# Ballistic-to-diffusive displacement of a Brownian particle

## Statement

A sphere of mass $m$ and diameter $d$ is suspended in a gas at rest with temperature $T$ and viscosity $\mu$. Let $x(t)$ be its position along one fixed axis, $v=dx/dt$ its velocity along that axis, and $\Delta x=x(t)-x(0)$. Angle brackets denote an average over many independent realisations. The premises are:

- The gas exerts a mean drag $-\gamma v$ with constant $\gamma$. Stokes' law with slip correction, for slow steady flow around a sphere, gives $\gamma=3\pi\mu d/C$, where the dimensionless factor $C$ divides the drag of a continuous fluid.
- No external force acts along the axis.
- The particle is thermalised: at $t=0$ it is in equilibrium with the gas at temperature $T$.

Then, for every $t\ge 0$,

$$\langle \Delta x^2\rangle = 2D\left[t-\tau\left(1-e^{-t/\tau}\right)\right],$$

$$D=\frac{kT}{\gamma}=\frac{kTC}{3\pi\mu d},\qquad \tau=\frac{m}{\gamma}=\frac{mD}{kT}.$$

Here $k$ is the Boltzmann constant, $D$ the diffusion coefficient and $\tau$ the relaxation time of the velocity. If the premises hold along each of three perpendicular axes, the mean square distance in space is the sum of three such terms, which is three times the expression above.

## Limits and bounds

Put $u=t/\tau$ and $g(u)=u-1+e^{-u}$. The result becomes

$$\langle\Delta x^2\rangle=2D\tau\,g(u),\qquad g(u)=\int_0^u\left(1-e^{-s}\right)ds.$$

**Short times.** The expansion $g(u)=u^2/2-u^3/6+\dots$ and the relation $D/\tau=kT/m$ give

$$\langle\Delta x^2\rangle=\frac{kT}{m}\,t^2\left(1-\frac{t}{3\tau}+\dots\right).$$

The leading term is ballistic: each particle keeps its initial velocity, and the mean square of that velocity is $kT/m$.

**Long times.** As $t/\tau\to\infty$ the exponential vanishes, and

$$\langle\Delta x^2\rangle\to 2D(t-\tau).$$

The slope is that of diffusion, $2D$. The line meets the time axis at $t=\tau$, so the ballistic start appears as a delay of one relaxation time. Two particles with equal $\gamma$ and $T$ but different masses share the same slope and differ in this delay, because $D$ does not contain $m$ while $\tau$ is proportional to it.

**Bounds.** For $s\ge0$ the inequalities $1-e^{-s}\le 1$ and $s-s^2/2\le 1-e^{-s}\le s$ hold. Integration from 0 to $u$ gives

$$g(u)\le u,\qquad \frac{u^2}{2}-\frac{u^3}{6}\le g(u)\le\frac{u^2}{2}.$$

The mean square displacement therefore exceeds neither the diffusive law $2Dt$ nor the ballistic law $kTt^2/m$. The two laws cross at $t=2\tau$, where the full expression equals the fraction $(1+e^{-2})/2$ of their common value, or 0.568.

The bounds also tell when a simple law may replace the full one. The relative shortfall from the diffusive law is

$$1-\frac{\langle\Delta x^2\rangle}{2Dt}=\frac{\tau}{t}\left(1-e^{-t/\tau}\right)\le\frac{\tau}{t},$$

and the relative shortfall from the ballistic law is at most $t/(3\tau)$. For a permitted relative deviation $\varepsilon$ in the mean square, $t\ge\tau/\varepsilon$ suffices for the diffusive law and $t\le3\varepsilon\tau$ for the ballistic law.

The full result stays below both simple laws and bends from the ballistic to the diffusive one around their crossing at $t=2\tau$. Plotted on logarithmic axes is the mean square displacement in units of $2D\tau$ against $u=t/\tau$, so that no value of $m$, $\gamma$ or $T$ has to be fixed.

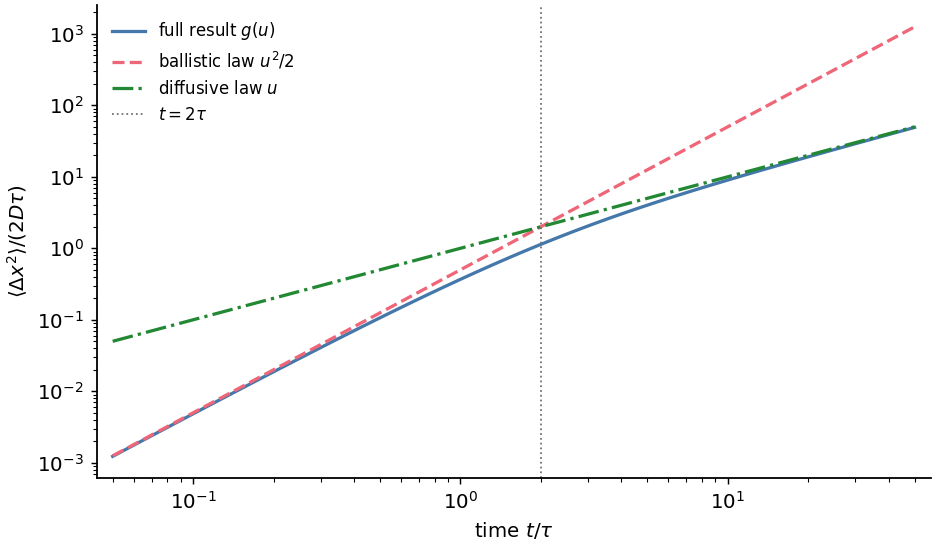

## Values for a model particle in cleanroom air

A model sphere with a diameter of 100 nm represents a silica particle in cleanroom air at 293 K. Its density is assumed to be 2000 kg/m³, the gas viscosity is assumed to be 1.8 × 10⁻⁵ Pa s, and the slip correction is assumed to be $C=$ 2.9. The values below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Mass | $m=\pi\rho d^3/6$, density $\rho$ | 1.05 × 10⁻¹⁸ kg |
| Diffusion coefficient | $D=kTC/(3\pi\mu d)$ | 6.92 × 10⁻¹⁰ m²/s |
| Relaxation time | $\tau=mD/(kT)$ | 179 ns |
| Thermal velocity, one axis | $v_T=\sqrt{kT/m}$ | 62.2 mm/s |
| Crossover length | $\ell=v_T\tau=\sqrt{D\tau}$ | 11.1 nm |

The root mean square displacement follows from the full result. The last two columns apply the ballistic and the diffusive law at the same time.

| Time | Full result (nm) | Ballistic law (nm) | Diffusive law (nm) |
|---|---|---|---|
| $\tau/10$ | 1.09 | 1.11 | 4.98 |
| $\tau$ | 9.54 | 11.1 | 15.7 |
| $2\tau$ | 16.8 | 22.3 | 22.3 |
| $10\tau$ | 47.2 | 111 | 49.8 |

For a permitted deviation of 1 percent in the mean square, the diffusive law may be used from $\tau/\varepsilon=$ 1.79 × 10⁴ ns onwards, and the ballistic law up to $3\varepsilon\tau=$ 5.37 ns.

**Use with position readings.** Suppose the position is read without error at two instants separated by 1000 ns, and the diffusion coefficient is estimated as $D_{\mathrm{app}}=\langle\Delta x^2\rangle/(2t)$. The result gives

$$D_{\mathrm{app}}=D\left[1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)\right].$$

For the model particle this estimate lies 17.8 percent below $D$. Division by the square bracket removes the bias.

## First derivation: correlation of the velocity

This route follows the undisturbed particle and adds up its velocity fluctuations.

**Equation of motion.** The force of the gas is split into the mean drag and a random remainder $\xi(t)$:

$$m\frac{dv}{dt}=-\gamma v+\xi(t).$$

The random force is assumed to have zero mean for any given value of the velocity at an earlier instant. Hence $\langle v(t_1)\,\xi(t_1+s)\rangle=0$ for $s>0$.

**Correlation function.** Write the equation at time $t_1+s$, multiply it by $v(t_1)$ and average. With $K(s)=\langle v(t_1)v(t_1+s)\rangle$ this gives

$$m\frac{dK}{ds}=-\gamma K,\qquad s>0.$$

The particle starts in equilibrium and remains in it, so equipartition supplies $K(0)=\langle v^2\rangle=kT/m$ for every $t_1$. The solution is

$$K(s)=\frac{kT}{m}e^{-s/\tau},\qquad \tau=\frac{m}{\gamma}.$$

**Displacement.** Since $\Delta x=\int_0^t v(t')\,dt'$, its square is a double integral over the square $0\le t_1,t_2\le t$. The integrand is symmetric in the two times, so the half with $t_1\le t_2$ is counted twice:

$$\langle\Delta x^2\rangle=\frac{2kT}{m}\int_0^t dt_2\int_0^{t_2}dt_1\,e^{-(t_2-t_1)/\tau}.$$

The inner integral is

$$\int_0^{t_2}e^{-(t_2-t_1)/\tau}\,dt_1=\tau\left(1-e^{-t_2/\tau}\right).$$

The outer integral is then

$$\int_0^t\tau\left(1-e^{-t_2/\tau}\right)dt_2=\tau\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Together they give

$$\langle\Delta x^2\rangle=\frac{2kT\tau}{m}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Finally $kT\tau/m=kT/\gamma=D$, which is the stated result. $\blacksquare$

## Second derivation: response to a small force

This route needs neither a random force nor a velocity correlation. It pulls the particle with a constant force, computes the mean displacement, and obtains the fluctuation without the force from an identity for the work.

**The mechanical system.** Treat the particle and all gas molecules as one classical system in a box that is periodic along the axis. Let $\Gamma$ denote all coordinates and momenta, and let $H_0(\Gamma)$ be the Hamiltonian without the pull. It does not depend explicitly on time, and the particle's momentum $p$ along the axis enters it through $p^2/(2m)$. At $t=0$ the states have the canonical density $e^{-\beta H_0(\Gamma)}/Z$, with $\beta=1/(kT)$ and normalising constant $Z$.

From $t=0$ on, a constant force $f$ acts on the particle along the axis:

$$\frac{dx}{dt}=\frac{\partial H_0}{\partial p},\qquad \frac{dp}{dt}=-\frac{\partial H_0}{\partial x}+f.$$

All other equations of motion keep their Hamiltonian form. Two facts follow.

1. In $dH_0/dt$ the Hamiltonian terms cancel in pairs and leave $f\,\partial H_0/\partial p=fv$. Integration gives $H_0(\Gamma_t)-H_0(\Gamma_0)=f\,\Delta x$, where $\Delta x$ is counted continuously through successive periods of the box.
2. The added force is constant, so it contributes nothing to the divergence of the flow in phase space. By Liouville's theorem the map $\Gamma_0\to\Gamma_t$ preserves volume.

**The work identity.** Let $\langle\cdot\rangle_f$ be the average with the force acting. Then

$$\left\langle e^{-\beta f\Delta x}\right\rangle_f=\frac1Z\int e^{-\beta H_0(\Gamma_0)}\,e^{-\beta[H_0(\Gamma_t)-H_0(\Gamma_0)]}\,d\Gamma_0=\frac1Z\int e^{-\beta H_0(\Gamma_t)}\,d\Gamma_t=1.$$

The first step inserts fact 1. The second cancels $H_0(\Gamma_0)$ and changes the variable of integration by fact 2. The last integral runs over the whole phase space and equals $Z$.

A particle without gas provides a check. Its displacement is $\Delta x=v_0t+ft^2/(2m)$, with a Gaussian initial velocity $v_0$ of variance $kT/m$. The average over $v_0$ contributes the factor $e^{\beta f^2t^2/(2m)}$, the deterministic term contributes $e^{-\beta f^2t^2/(2m)}$, and the product is 1.

**From mean to mean square.** Expand the exponential for small $f$ at fixed $t$:

$$0=-\beta f\langle\Delta x\rangle_f+\frac{\beta^2f^2}{2}\langle\Delta x^2\rangle_f+O(f^3).$$

Divide by $\beta^2f^2/2$ and let $f\to0$. The average $\langle\Delta x^2\rangle_f$ tends to its value without the force, and

$$\langle\Delta x^2\rangle=\lim_{f\to0}\frac{2kT}{f}\langle\Delta x\rangle_f.$$

**The mean motion.** Linear drag gives the mean velocity under the force:

$$m\frac{d\langle v\rangle_f}{dt}=f-\gamma\langle v\rangle_f,\qquad\langle v\rangle_f(0)=0.$$

The initial value is zero because the canonical density is even in $p$. The solution is

$$\langle v\rangle_f=\frac f\gamma\left(1-e^{-t/\tau}\right),\qquad\tau=\frac m\gamma,$$

and integration over time yields

$$\langle\Delta x\rangle_f=\frac f\gamma\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Insert this into the limit. The force cancels, and

$$\langle\Delta x^2\rangle=\frac{2kT}{\gamma}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

With $D=kT/\gamma$ this is the stated result. $\blacksquare$

## What each route assumes

**Both routes** take the gas to be at rest, the drag coefficient $\gamma$ to be constant, and the mean drag to depend on the velocity at the same instant. Both start from equilibrium at temperature $T$. The form $\gamma=3\pi\mu d/C$ enters at the end and affects neither proof: any other constant $\gamma$ gives the same time dependence.

**The first route** also assumes:

- a random force whose mean vanishes for any given earlier velocity;
- equipartition, $\langle v^2\rangle=kT/m$, at every instant of the motion.

It uses no Hamiltonian for the gas. It requires neither a Gaussian random force nor a specified spectrum beyond these two conditions.

**The second route** also assumes:

- classical Hamiltonian motion of particle and gas together, with a canonical distribution at the start;
- a box large enough for the drag law of a gas at rest to hold for the mean velocity up to time $t$;
- finite moments of the displacement that permit the expansion in $f$, with $\langle\Delta x^2\rangle_f$ continuous at $f=0$.

It makes no statement about a random force. Equipartition is not inserted separately: the temperature enters through the canonical weight, and the short-time limit of the result returns $\langle v^2\rangle=kT/m$.